Dear colleague,

The volume-averaged demagnetising factors of a uniformly magnetised circular disc, of radius R and thickness t ≪ R, are

  Nx = Ny ≈ (t/(2πR)) [ln(8R/t) − 1/2],   Nz = 1 − 2Nx,

with z along the axis of the disc. I derive them here from the equations of magnetostatics, bound the terms that the first formula leaves out, and then put in the dimensions of your permalloy disc.

1. Premises and conventions

I use SI units, with B = μ₀(H + M), and three premises.

First, the disc is a continuous body with a sharp boundary, filling the region x² + y² ≤ R², |z| ≤ t/2. Its volume is V = πR²t, and its surface consists of two flat faces and a cylindrical rim.

Second, the magnetisation M is prescribed. It is one and the same vector, of magnitude Ms, at every point of the disc, and it is zero outside.

Third, the demagnetising field H is the static field of this magnetisation. It obeys ∇×H = 0 and ∇·(H + M) = 0 and vanishes at infinity. An applied field, where there is one, is counted separately.

These equations are linear, so the average of H over the volume of the disc, written ⟨H⟩, is a linear function of M. I define the demagnetising tensor by

  ⟨Hᵢ⟩ = − Σⱼ Nᵢⱼ Mⱼ,   (1)

where i and j run over x, y and z. Its diagonal elements are the factors Nx, Ny and Nz. I describe the shape by the ratio of thickness to diameter,

  τ = t/(2R).   (2)

Sections 2 to 5 hold for every positive τ; the condition τ ≪ 1 enters in section 6. The symbol ln denotes the natural logarithm, and arsinh ξ = ln(ξ + √(ξ² + 1)).

2. The tensor as an integral over the surface

Since H has no curl, we can write H = −∇φ, and the divergence equation becomes ∇²φ = ∇·M. The source of the potential is thus a magnetic charge density −∇·M. It vanishes inside the disc, where M is constant. At the boundary, where M drops to zero, it is a surface charge M·n, with n the outward unit normal. The solution of Poisson's equation that vanishes at infinity is

  φ(r) = (1/(4π)) ∮ (M·n′)/|r − r′| dS′,   (3)

where a prime marks the source point. By Gauss's theorem the volume integral of a gradient is a surface integral, so ⟨Hᵢ⟩ = −(1/V) ∮ φ nᵢ dS. Inserting (3) and comparing with (1) gives

  Nᵢⱼ = (1/(4πV)) ∮∮ nᵢ n′ⱼ/|r − r′| dS dS′.   (4)

The singularity at r = r′ is integrable over a surface, so the integrations may be taken in any order. Exchanging r and r′ shows that the tensor is symmetric.

To find its trace, introduce the auxiliary potential

  U(r) = (1/(4π)) ∫ dV′/|r − r′|,

integrated over the disc. This is the potential of a unit source density, so ∇²U = −1 inside the disc. The gradient of 1/|r − r′| with respect to r is minus its gradient with respect to r′, and Gauss's theorem then turns (3) into φ = −M·∇U. Hence Hᵢ = Σⱼ Mⱼ ∂ᵢ∂ⱼU, and Nᵢⱼ = −⟨∂ᵢ∂ⱼU⟩. The sum of the diagonal elements is −⟨∇²U⟩, that is,

  Nx + Ny + Nz = 1.   (5)

Now use the symmetry of the disc in (4). The reflection x → −x maps the surface onto itself, preserves all distances and reverses the x component of the normal. The xy and xz elements therefore equal their own negatives and vanish. The reflection y → −y removes the yz element in the same way. A quarter turn about the axis exchanges the x and y directions, so the two in-plane factors are equal. With (5),

  Nx = Ny,   Nz = 1 − 2Nx.   (6)

One number thus fixes the whole tensor, and I take Nx as that number.

3. The in-plane factor from the charges on the rim

On the flat faces the normal has no x component, so the integral (4) for Nx runs over the rim alone. Label a point of the rim by its azimuth θ and height z. The x component of the normal is cos θ, and dS = R dθ dz. Two rim points whose azimuths differ by ψ = θ − θ′, with ψ taken between 0 and 2π, are separated in the plane by the chord

  s = 2R sin(ψ/2),

and their full distance is √(s² + (z − z′)²).

I do the two height integrals first. In the square of side t over which z and z′ run, the pairs with |z − z′| between u and u + du occupy the area 2(t − u) du. The height integrals therefore give

  G(s) = ∫₀ᵗ 2(t − u)/√(s² + u²) du
    = 2[t arsinh(t/s) − √(s² + t²) + s].   (7)

This depends on the azimuths through ψ alone. At fixed ψ, the integral of cos θ cos(θ − ψ) over a full turn of θ is π cos ψ. The two surface elements supply a factor R², and V = πR²t, so (4) becomes

  Nx = (1/(4πt)) ∫₀^(2π) cos ψ G(s) dψ.   (8)

The integrand is unchanged by ψ → 2π − ψ, so we may integrate from 0 to π and double the result. Put ψ = 2χ and w = sin χ. Then w = s/(2R) is the chord in units of the diameter, t/s = τ/w, and G = 2t g(w), with

  g(w) = arsinh(τ/w) − f(w)/τ,
  f(w) = √(w² + τ²) − w.   (9)

The doubling, the change of variable and the factor 2t together multiply the prefactor in (8) by 8t, which leaves

  Nx = (2/π) ∫₀^(π/2) cos 2χ g(sin χ) dχ.   (10)

An integration by parts removes the inverse hyperbolic function. The derivative of g is

  dg/dw = −τ/(w √(w² + τ²)) − w/(τ √(w² + τ²)) + 1/τ = −f(w)/(τw),

and cos 2χ is the derivative of sin χ cos χ. The boundary term sin χ cos χ g(sin χ) vanishes at χ = π/2 because of the cosine. It also vanishes as χ → 0, because g grows logarithmically there while sin χ falls linearly. Since the derivative of g(sin χ) with respect to χ is cos χ dg/dw, what remains is

  Nx = (2/(πτ)) ∫₀^(π/2) cos²χ f(sin χ) dχ.

With w as the variable of integration this reads

  Nx = (2/(πτ)) J,   J = ∫₀¹ √(1 − w²) f(w) dw.   (11)

The factor Nx therefore depends on the dimensions through τ alone, and it does not depend on Ms.

4. The axial factor from the charges on the faces

We can also obtain Nz from (4) without the trace rule, which checks the prefactor in (11). The z component of the normal is +1 on the upper face, −1 on the lower face and 0 on the rim. There are two pairings of a face with itself and two pairings of opposite faces. If ρ is the distance between two points measured in the plane,

  Nz = (1/(2πV)) ∫∫ [1/ρ − 1/√(ρ² + t²)] dA dA′,

where each point runs over the interior of a circle of radius R.

For a fixed separation vector of length ρ, the allowed positions of the first point fill the overlap of two such circles with centres ρ apart. Put w = ρ/(2R). The overlap consists of two circular segments, each cut off at a distance wR from a centre, so its area is 2R²p(w), with

  p(w) = ∫_w^1 2√(1 − ξ²) dξ = arccos w − w √(1 − w²).

The separation vectors with lengths between ρ and ρ + dρ fill a ring of area 2πρ dρ, and ρ runs from 0 to 2R. Collecting the factors gives

  Nz = (2/(πτ)) ∫₀¹ p(w) [1 − w/√(w² + τ²)] dw.   (12)

The square bracket is −df/dw. Integrate by parts, using p(0) = π/2, p(1) = 0, f(0) = τ and dp/dw = −2√(1 − w²). The result is

  Nz = (4/(πτ)) [πτ/4 − J] = 1 − 2Nx.

The charges on the faces and those on the rim thus give the same tensor, in agreement with (6).

5. Separating the logarithm

It remains to evaluate J. The function f is positive, and squaring f + w = √(w² + τ²) gives f² + 2wf = τ². For w > 0 we therefore have

  f = τ²/(2w) − f²/(2w),   0 < f < τ²/(2w).   (13)

Replacing f by τ²/(2w) throughout (11) would give an integral that diverges at w = 0. I therefore split the weight into its value at w = 0 and a part that vanishes there:

  √(1 − w²) = 1 − q(w),   q(w) = 1 − √(1 − w²).

Accordingly J = J₁ − J₂, where

  J₁ = ∫₀¹ f dw,   J₂ = ∫₀¹ q f dw.

For J₁ we need the integral of f from 0 to an arbitrary upper limit W. As you can confirm by differentiation, it is

  P(W) = (1/2) [W √(W² + τ²) − W² + τ² arsinh(W/τ)].

Now J₁ is P(W) minus the integral of f from 1 to W. Using (13) in that integral gives, for any W > 1,

  J₁ = P(W) − (τ²/2) ln W + ∫₁^W f²/(2w) dw.

Let W tend to infinity at fixed τ. The difference W √(W² + τ²) − W² tends to τ²/2, and arsinh(W/τ) − ln W − ln(2/τ) tends to zero. The terms in ln W cancel, and we obtain

  J₁ = (τ²/2) [ln(2/τ) + 1/2] + D₁,
  D₁ = ∫₁^∞ f²/(2w) dw.   (14)

In J₂ we can insert (13) directly, because q vanishes as w² at the origin and both resulting integrals converge. The first is evaluated with the substitution v = √(1 − w²), for which q = 1 − v and dw/w = −v dv/(1 − v²):

  ∫₀¹ (q/w) dw = ∫₀¹ v/(1 + v) dv = 1 − ln 2.

Hence

  J₂ = (τ²/2)(1 − ln 2) − D₂,
  D₂ = ∫₀¹ q f²/(2w) dw.   (15)

Subtract (15) from (14). The two logarithms combine into ln(4/τ), and the constants into 1/2 − 1 = −1/2, so that

  J = (τ²/2) [ln(4/τ) − 1/2] + D₁ + D₂.

Multiplication by 2/(πτ), as (11) requires, gives

  Nx = N₀ + δ,
  N₀ = (τ/π) [ln(4/τ) − 1/2],
  δ = (2/(πτ)) (D₁ + D₂).   (16)

Nothing has been dropped up to this point. Both D₁ and D₂ have positive integrands, so δ > 0 and N₀ lies below Nx.

6. The remainder and the thin limit

The inequality in (13) gives f² < τ⁴/(4w²). For D₁ this yields at once

  D₁ < (τ⁴/8) ∫₁^∞ dw/w³ = τ⁴/16.   (17)

For D₂ the same replacement would diverge at w = 0, so I split once more. Squaring 1 − q = √(1 − w²) gives q = w²/2 + q²/2. Therefore D₂ = D₃ + D₄, with

  D₃ = (1/4) ∫₀¹ w f² dw,   D₄ = (1/4) ∫₀¹ (q² f²/w) dw.

The integral D₃ is elementary. Put w = τ sinh η, so that f = τ exp(−η) and w f² dw = (τ⁴/4)[1 − exp(−4η)] dη. The upper limit is η₁ = arsinh(1/τ), and

  D₃ = (τ⁴/16) [η₁ − (1 − exp(−4η₁))/4] < (τ⁴/16) η₁.   (18)

In D₄ the factor q² vanishes as w⁴, so the bound on f² can be used. With the same substitution v = √(1 − w²) as before,

  D₄ < (τ⁴/16) ∫₀¹ (q²/w³) dw
    = (τ⁴/16) ∫₀¹ v/(1 + v)² dv
    = (τ⁴/16)(ln 2 − 1/2).   (19)

Adding (17), (18) and (19) and multiplying by 2/(πτ) gives a bound that holds for every positive τ:

  0 < δ < δmax,
  δmax = (τ³/(8π)) [arsinh(1/τ) + ln 2 + 1/2].   (20)

The same integrals give the leading term of δ for a thin disc. As τ → 0 at fixed w, the ratio f/τ² tends to 1/(2w) from below. By the dominated convergence theorem, D₁/τ⁴ and D₄/τ⁴ then tend to the values 1/16 and (ln 2 − 1/2)/16 set by their bounds. The square bracket in (18) differs from ln(2/τ) − 1/4 by a quantity that tends to zero. The three contributions add up to

  δ = (τ³/(8π)) [ln(4/τ) + 1/4] + o(τ³),   (21)

where o(τ³) denotes terms whose ratio to τ³ vanishes as τ → 0. Comparison with (16) shows that the relative correction δ/N₀ behaves as τ²/8 in this limit.

Finally, put τ = t/(2R) in (16), so that τ/π = t/(2πR) and 4/τ = 8R/t. Under the three premises, and for t ≪ R,

  Nx = Ny = (t/(2πR)) [ln(8R/t) − 1/2] + O((t/R)³ ln(R/t)),

  Nz = 1 − 2Nx
    = 1 − (t/(πR)) [ln(8R/t) − 1/2] + O((t/R)³ ln(R/t)).   (22)

This is the result stated at the start. By (20), the term kept for Nx is too small by less than δmax, and the terms kept for Nz give a value too large by less than 2δmax.

7. Consequences for the field and the energy

The factors in (22) refer to the average field, and we can compare them with the field at the centre of the disc. Take M along x. A rim element at azimuth θ and height z carries the charge Ms cos θ R dθ dz. It lies at a distance √(R² + z²) from the centre and is displaced from it by R cos θ along x. Its contribution to the x component of H at the centre is therefore

  −(Ms/(4π)) R² cos²θ (R² + z²)^(−3/2) dθ dz.

The integral over θ gives π, and that over z gives t/(R² √(R² + t²/4)). The field at the centre is thus −Nc M, with

  Nc = τ/(2√(1 + τ²)).   (23)

This contains no logarithm. For a thin disc the ratio Nx/Nc is, to leading order, (2/π)[ln(4/τ) − 1/2], so the average in-plane field exceeds the central one by a factor that grows as the disc is made thinner.

The energy is governed by the average. The magnetostatic self-energy is E = −(μ₀/2) ∫ M·H dV, and a uniform M can be taken outside the integral, which gives E = −(μ₀V/2) M·⟨H⟩. Write m = Mz/Ms, so that Mx² + My² = Ms²(1 − m²). Equations (1) and (6) then give

  E/V = (μ₀Ms²/2) Nx + K m²,
  K = (μ₀Ms²/2)(1 − 3Nx).   (24)

The energy does not depend on the direction of M within the plane. For Nx < 1/3 the shape anisotropy constant K is positive, and the plane of the disc is the easy plane.

Suppose now that you apply a uniform field Ha ≥ 0 along z. I add the premise that M turns uniformly at fixed magnitude, and that the whole energy is the sum of (24) and the Zeeman term, which is −μ₀MsHa m per unit volume. For K > 0 the minimum lies at m = (μ₀Ms/2) Ha/K, until m reaches 1. This happens at the saturation field

  Hs = K/(μ₀Ms/2) = (1 − 3Nx) Ms.   (25)

For an unbounded film τ → 0, so Nx → 0 by (22), and Hs = Ms. The finite radius lowers both K and Hs from their film values by the fraction 3Nx.

8. Your permalloy disc

Take R = 500 nm and t = 20 nm, with the magnetisation uniform as premised. Then τ = 0.020 and ln(8R/t) = 5.298, and (22) gives

  Nx = Ny ≈ 0.0305470,
  Nz ≈ 0.938906.

By (20), this value of Nx is too small by less than 1.85 × 10⁻⁶, which is a relative error below 6.0 × 10⁻⁵. Numerical integration of (11) gives Nx = 0.0305488, and a separate integration of (12) gives Nz = 0.938902. The remainder found from (11) is δ = 1.77 × 10⁻⁶. It lies inside the bound, and the leading term of (21) gives 1.77 × 10⁻⁶ for it. The factor at the centre, from (23), is Nc = 0.0100, so the average in-plane field is 3.06 times the central one. All these numbers follow from the shape and the uniform magnetisation, with no material constant.

How thick can a disc be before the thin-disc formula fails? The plot shows the exact Nx of (11) against τ, between N₀ and the upper bound N₀ + δmax: the three curves are indistinguishable at your τ = 0.020 and separate only as τ approaches 1, where N₀ is too small by 18 per cent. The central factor Nc of (23), drawn for comparison, lies well below the average for all thin discs.

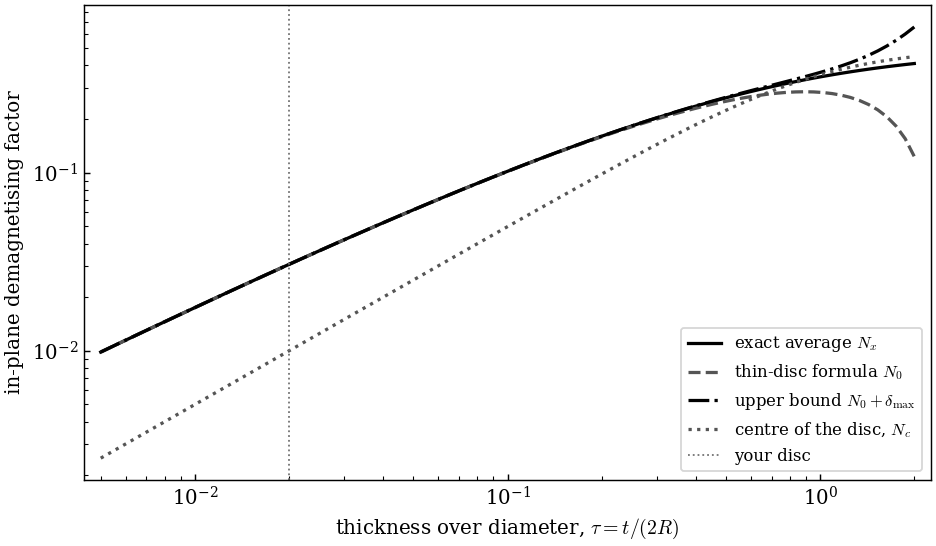

To turn them into fields, I represent the permalloy by a model magnet with an assumed magnetisation Ms = 800 kA/m, for which μ₀Ms = 1.005 T. The fields and the energy density that follow belong to this model. With M in the plane, the average demagnetising field opposes M and has the magnitude μ₀NxMs = 30.7 mT. With M along the axis, the magnitude is μ₀NzMs = 944 mT. Since Nx < 1/3, the plane is the easy plane, and (24) gives K = 365 kJ/m³. By (25), the disc saturates along its axis at μ₀Hs = 913 mT, which is 9.2 per cent below the value for an unbounded film of the same magnetisation.

With best wishes